# The short-wavelength error of static COHSEX

**Student:** Static COHSEX evaluates the screened interaction at zero frequency. A plasmon oscillates fast, so why should that do any harm?

**Lecturer:** Because the plasmon energy has to be compared with the recoil energy of the electron, and the recoil grows with the wavevector transferred. We will resolve the error by wavevector, build a correction from it, and apply both to a model for the ionisation energy of methane.

## Premises

**Lecturer:** We use Hartree atomic units, $\hbar=m_e=e=4\pi\varepsilon_0=1$, and abbreviate $\int_q=\int d^3q/(2\pi)^3$. There are four premises.

First, the system is a uniform, spin-unpolarised electron gas at zero temperature in a neutralising background. Its density is $n=k_F^3/3\pi^2=3/4\pi r_s^3$, its levels are $\epsilon_k=k^2/2$, and $E_F=k_F^2/2$. The occupation $\theta_k$ is 1 inside the Fermi sphere and 0 outside. With $\eta\to0^+$, the time-ordered Green's function is

$$G_0(k,E)=\frac{1}{E-\epsilon_k+i\eta\,\mathrm{sgn}(k-k_F)}.$$

Second, the self-energy is that of the GW approximation,

$$\Sigma(k,E)=i\int_q\int\frac{d\omega}{2\pi}\,e^{-i\omega\eta}\,G_0(|\mathbf k-\mathbf q|,E-\omega)\,W(q,\omega).\tag{1}$$

Third, the screened interaction is $W=v+W_p$, with $v=4\pi/q^2$ and a polarisation part that has a single plasmon pole:

$$W_p(q,\omega)=\frac{v\,\omega_p^2}{\omega^2-(\omega_q-i\eta)^2},\qquad \omega_q^2=\omega_p^2+\frac{k_F^2q^2}{3}+\frac{q^4}{4}.\tag{2}$$

The numerator, with $\omega_p^2=4\pi n$, is fixed by the f-sum rule, which requires $W/v\to1+\omega_p^2/\omega^2$ at high frequency.

Fourth, we evaluate $\Sigma$ on shell at the Fermi surface: $k=k_F$ and $E=\epsilon_k$.

**Student:** The term $q^4/4$ will decide everything at short wavelength. Haven't you put the answer in by hand?

**Lecturer:** That term is fixed by the static response. Equation (2) gives the dielectric function

$$\varepsilon(q,0)=\frac{v}{W(q,0)}=1+\frac{\omega_p^2}{k_F^2q^2/3+q^4/4}.$$

For $q\gg k_F$ every electron can be excited, at a cost of $q^2/2$ to leading order. Perturbation theory then gives the density response $\chi_0=-2n/(q^2/2)$, and the random-phase approximation gives $\varepsilon=1-v\chi_0=1+4\omega_p^2/q^4$. Matching this requires the coefficient 1/4. At small $q$ the same formula becomes $1+4k_F/\pi q^2$, the Thomas–Fermi result, which fixes the coefficient 1/3. Between these limits the dispersion is a premise.

## Screened exchange and Coulomb hole

**Lecturer:** Write $\Delta=E-\epsilon_{\mathbf k-\mathbf q}$. The factor $e^{-i\omega\eta}$ lets us close the frequency contour of (1) in the lower half-plane. The clockwise contour supplies $-2\pi i$, which cancels the prefactor $i/2\pi$, so the frequency integral is the sum of the enclosed residues.

As a function of $\omega$, $G_0$ has a pole with residue $-1$, which lies at $\Delta-i\eta$, inside the contour, when $\mathbf k-\mathbf q$ is occupied. This pole gives the screened exchange,

$$\Sigma_{\rm SEX}=-\int_q\theta_{\mathbf k-\mathbf q}\,\big[v+W_p(q,\Delta)\big].\tag{3}$$

The pole of $W_p$ at $\omega_q-i\eta$ has residue $v\omega_p^2/2\omega_q$ and contributes for occupied and empty states alike. It gives the Coulomb hole,

$$\Sigma_{\rm COH}=\int_q\frac{v\,\omega_p^2}{2\omega_q}\,\frac{1}{\Delta-\omega_q}.$$

Since $W_p(q,0)=-v\omega_p^2/\omega_q^2$, on shell this is

$$\Sigma_{\rm COH}=\int_q\frac12W_p(q,0)\,f,\qquad f=\frac{\omega_q}{\omega_q+\epsilon_{\mathbf k-\mathbf q}-\epsilon_k}.\tag{4}$$

Static COHSEX is defined by setting $\Delta=0$ in both terms. That makes $f=1$, and the hole becomes half the potential energy of the electron in the field of its own static screening cloud.

**Student:** But the quasiparticle energy is shifted by $\Sigma$. Why may you stay on shell?

**Lecturer:** Add a constant to all levels in $G_0$, chosen so that its Fermi level coincides with the quasiparticle energy at $k_F$. The constant cancels in $\Delta$. With this alignment, which is the meaning of our fourth premise, the quasiparticle energy is $E_F+\Sigma$ with the on-shell $\Sigma$.

## The factor at each wavevector

**Student:** Your $f$ depends on the direction of $\mathbf q$, and its denominator looks as if it could vanish.

**Lecturer:** Take the denominator first. Let $\mu$ be the cosine of the angle between $\mathbf k$ and $\mathbf q$, and define

$$x=\frac{q}{k_F},\qquad p^2=\frac{\omega_p^2}{E_F^2}=\frac{16}{3\pi k_F},\qquad u=\frac{\omega_q}{E_F}=\sqrt{p^2+\tfrac43x^2+x^4}.$$

Then $d=\Delta/E_F=2x\mu-x^2$ and $f=u/(u-d)$. For $x>2$, $d$ is negative in every direction and the denominator is positive. For $x\le2$ the largest value of $d$ is $x(2-x)$, and

$$u^2-x^2(2-x)^2=p^2-\tfrac83x^2+4x^3=p^2-2\left(\tfrac49\right)^3+4\left(x-\tfrac49\right)^2\left(x+\tfrac29\right).$$

The last term is non-negative. Hence $u>d$ throughout if

$$p^2>2\left(\tfrac49\right)^3,\tag{5}$$

and we restrict the density accordingly.

Now the direction. Because $W_p(q,0)$ is isotropic, the integral (4) contains $f$ through its angular average,

$$F(x)=\frac12\int_{-1}^{1}\frac{u\,d\mu}{u+x^2-2x\mu}=\frac{u}{2x}\,\operatorname{artanh}\frac{2x}{u+x^2}.\tag{6}$$

The measure is $\int_q v\,(\ldots)=(k_F/\pi)\int dx\int_{-1}^1d\mu\,(\ldots)$, so

$$\Sigma_{\rm COH}=-\frac{k_F}{\pi}\int_0^\infty w(x)\,F(x)\,dx,\qquad w=\frac{p^2}{u^2}.\tag{7}$$

The static hole is the same integral with $F=1$. Thus $F$ is the ratio of the dynamic to the static contribution of each wavevector shell.

**Student:** And its limits?

**Lecturer:** At small $x$, expand $f=1+d/u+d^2/u^2+\ldots$ and use the angular averages $\langle d\rangle=-x^2$ and $\langle d^2\rangle=\tfrac43x^2+x^4$. Higher powers average to order $x^4$ or beyond, and $u\to p$, so

$$F=1+\left(\frac{4}{3p^2}-\frac1p\right)x^2+O(x^4).\tag{8}$$

The recoil vanishes while the plasmon energy stays finite, and $F\to1$.

At large $x$, $u=x^2+\tfrac23+O(x^{-2})$. Put $y=2x/(u+x^2)$, which tends to $1/x$, and expand the inverse hyperbolic tangent:

$$F=\frac{u}{u+x^2}\left(1+\frac{y^2}{3}+\ldots\right)=\left(\frac12+\frac{1}{6x^2}+\ldots\right)\left(1+\frac{1}{3x^2}+\ldots\right)=\frac12+\frac{1}{3x^2}+O(x^{-4}).\tag{9}$$

The intermediate state now costs $q^2/2$ for the excitation of the gas and another $q^2/2$ for the recoil. The static approximation keeps the first and drops the second. It therefore overestimates the short-wavelength hole by a factor of two.

**Student:** So $F$ lies between 1/2 and 1?

**Lecturer:** The lower bound holds. The reciprocal is convex for positive arguments, so Jensen's inequality gives $F\ge u/(u+x^2)$, which exceeds 1/2 because $u>x^2$. The upper bound does not follow: by (8), $F$ rises above 1 at small $x$ whenever $p<4/3$.

## The integrated errors

**Student:** If the short waves are wrong by a factor of two, isn't the whole hole wrong by about as much?

**Lecturer:** Each shell carries the weight $w$, which falls as $x^{-4}$. To integrate it, factor $u^2=(x^2+a^2)(x^2+b^2)$, with $a$ and $b$ of positive real part. Then $ab=p$, $(a+b)^2=\tfrac43+2p$, and $\int_0^\infty dx/u^2=\pi/[2ab(a+b)]$. The static hole is

$$\Sigma_{\rm COH}^{\rm st}=-\frac{k_F\,p}{2\sqrt{2p+4/3}}.\tag{10}$$

Define each error as the approximate value minus the dynamic one. For the hole,

$$\delta_{\rm COH}=-\frac{k_F}{\pi}\int_0^\infty w\,(1-F)\,dx.\tag{11}$$

The integrand is the error resolved by wavevector. It vanishes at small $x$ through $1-F$ and at large $x$ through $w$. The factor of two thus applies to the tail of the integral.

**Student:** You also set $\Delta=0$ in the screened exchange. Might that error cancel this one?

**Lecturer:** Its sign decides that. The state $\mathbf k-\mathbf q$ is occupied for $\mu>x/2$, which requires $x<2$. In that range $0\le d<u$, and (3) becomes

$$\Sigma_{\rm SEX}=-\frac{k_F}{\pi}\int_0^2dx\int_{x/2}^1d\mu\left[1-\frac{p^2}{u^2-d^2}\right].$$

Changing the inner variable from $\mu$ to $d$, which runs from 0 to $x(2-x)$, gives

$$\Sigma_{\rm SEX}=-\frac{k_F}{\pi}\int_0^2\left[1-\frac x2-\frac{p^2}{2xu}\operatorname{artanh}\frac{x(2-x)}{u}\right]dx.\tag{12}$$

Setting $d=0$ in the integrand instead gives

$$\Sigma_{\rm SEX}^{\rm st}=-\frac{k_F}{\pi}\int_0^2\left(1-\frac x2\right)(1-w)\,dx.\tag{13}$$

The difference is

$$\delta_{\rm SEX}=-\frac{k_F}{\pi}\int_0^2w\left[\frac{u}{2x}\operatorname{artanh}\frac{x(2-x)}{u}-\left(1-\frac x2\right)\right]dx.\tag{14}$$

Since $\operatorname{artanh}y>y$ for $0<y<1$, the bracket is positive and $\delta_{\rm SEX}<0$. It has the same sign as the short-wavelength error of the hole, so the two add. Beyond $q=2k_F$ the screened exchange contributes nothing, and the hole carries the entire error.

## The enhanced static approximation

**Lecturer:** Equation (7) shows the repair: keep the static interaction and multiply each shell of the hole by $F(q/k_F)$.

**Student:** That is circular. You recover the dynamic hole by inserting the dynamic answer, and $F$ still depends on the density through $p$.

**Lecturer:** With $F$ taken at the density of the system, the repair is indeed the identity (7). It becomes an approximation when we freeze the function. Let $F_0(x)$ be (6) evaluated once, at an assumed reference value $r_s=$ 2, and use it at other densities:

$$\Sigma^{\rm enh}=\Sigma_{\rm SEX}^{\rm st}+\int_q\frac12W_p(q,0)\,F_0(q/k_F).\tag{15}$$

This is the enhanced static approximation. Its ingredients are the occupied states, the static interaction and $k_F$; it contains no frequency integral and no sum over empty states. Freezing preserves both limits, because neither $F(0)=1$ nor the two terms of (9) depend on $p$. Subtracting (7) and (12) from (15) leaves

$$\Sigma^{\rm enh}-\Sigma=\delta_{\rm SEX}+\delta_{\rm tr},\qquad \delta_{\rm tr}=-\frac{k_F}{\pi}\int_0^\infty w\,(F_0-F)\,dx.\tag{16}$$

The hole error has been replaced by a transfer error $\delta_{\rm tr}$, which vanishes at the reference density. These results hold under the four premises and condition (5).

## A model for the ionisation energy of methane

**Student:** Methane is a molecule. How does it get a Fermi wavevector?

**Lecturer:** Through further assumptions, so the numbers will belong to the model. Represent CH₄ by an assumed $N=$ 8 valence electrons spread uniformly through a sphere of assumed radius $R=$ 1.7 Å. Give its highest occupied level an assumed energy $\epsilon_H=$ −2 eV relative to the vacuum, before exchange and correlation. Finally, assume that the self-energy of this level is the Fermi-surface value for a gas of the same density. The ionisation energy at fixed nuclei is minus the quasiparticle energy,

$$I=-(\epsilon_H+\Sigma).$$

With $a_0$ the Bohr radius, $r_s=R/(N^{1/3}a_0)=$ 1.61. Then $k_F=$ 1.19 in atomic units, and $p=$ 1.19. Condition (5) is met, since $p^2=$ 1.42 exceeds 0.176. The shells contribute as follows.

| $x=q/k_F$ | $w$ | $F$ | $F_0$ | $w(1-F)$ |
|---|---|---|---|---|
| 1/4 | 0.942 | 1.004 | 0.999 | -0.0038 |
| 1/2 | 0.782 | 0.990 | 0.977 | 0.0078 |
| 1 | 0.378 | 0.805 | 0.805 | 0.0739 |
| 2 | 0.062 | 0.587 | 0.589 | 0.0258 |
| 4 | 0.005 | 0.521 | 0.521 | 0.0024 |

Here $p<4/3$, and the first row shows the rise above 1 predicted by (8). Wavevectors above $k_F$ supply 23% of the static hole but 77% of its error. The whole static hole is too deep by a factor of 1.11. Integration gives these energies, in eV:

| Approximation | Screened exchange | Coulomb hole | $I$ |
|---|---|---|---|
| Plasmon-pole GW | -3.16 | -9.06 | 14.21 |
| Static COHSEX | -3.66 | -10.05 | 15.71 |
| Enhanced static | -3.66 | -9.01 | 14.66 |

**Student:** You could move every entry in the last column by choosing another $\epsilon_H$.

**Lecturer:** All three would move together, so their differences are independent of that choice. Static COHSEX puts the model's ionisation energy 1.49 eV above the GW value, of which 0.99 eV comes from the hole and 0.50 eV from the screened exchange. The frozen factor replaces the hole error by a transfer error of magnitude 0.05 eV. The enhanced static ionisation energy then lies 0.45 eV above the GW value: more than half of the static error is removed, and the larger of the two remaining terms is the screened-exchange error (14).

As the wavevector $x=q/k_F$ grows at the model's fixed $r_s=$ 1.61, the plotted factor $F$ first stays near the static value 1 and then falls towards 1/2. The weight $w$ falls as well, so the hole error $w(1-F)$ peaks near $q=k_F$. The factor $F_0$, frozen at $r_s=$ 2, follows $F$ closely throughout, which is why the transfer error is so small.

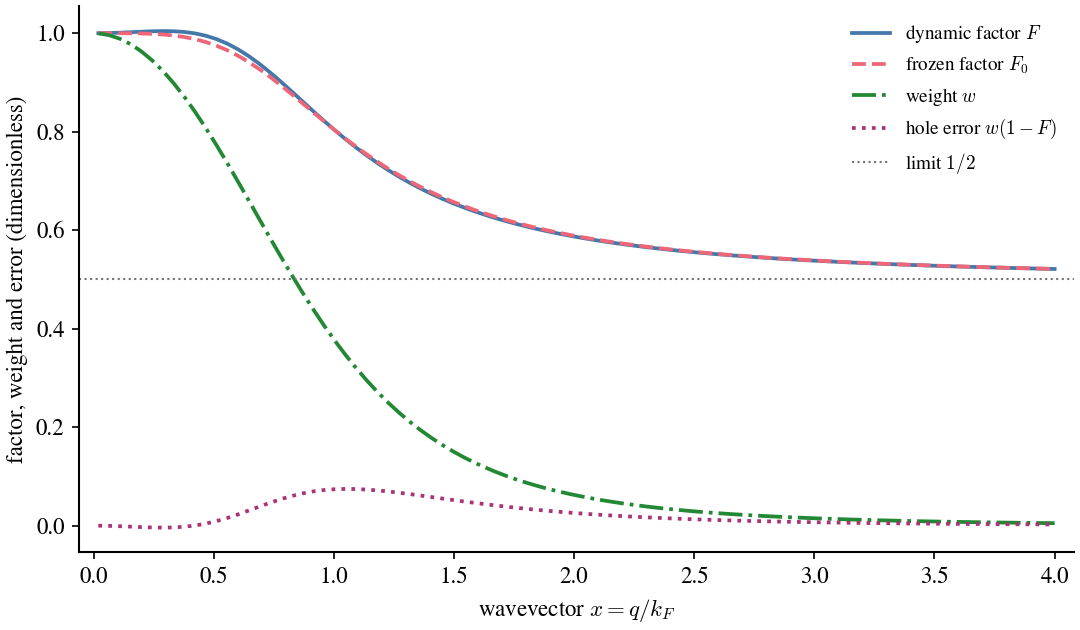

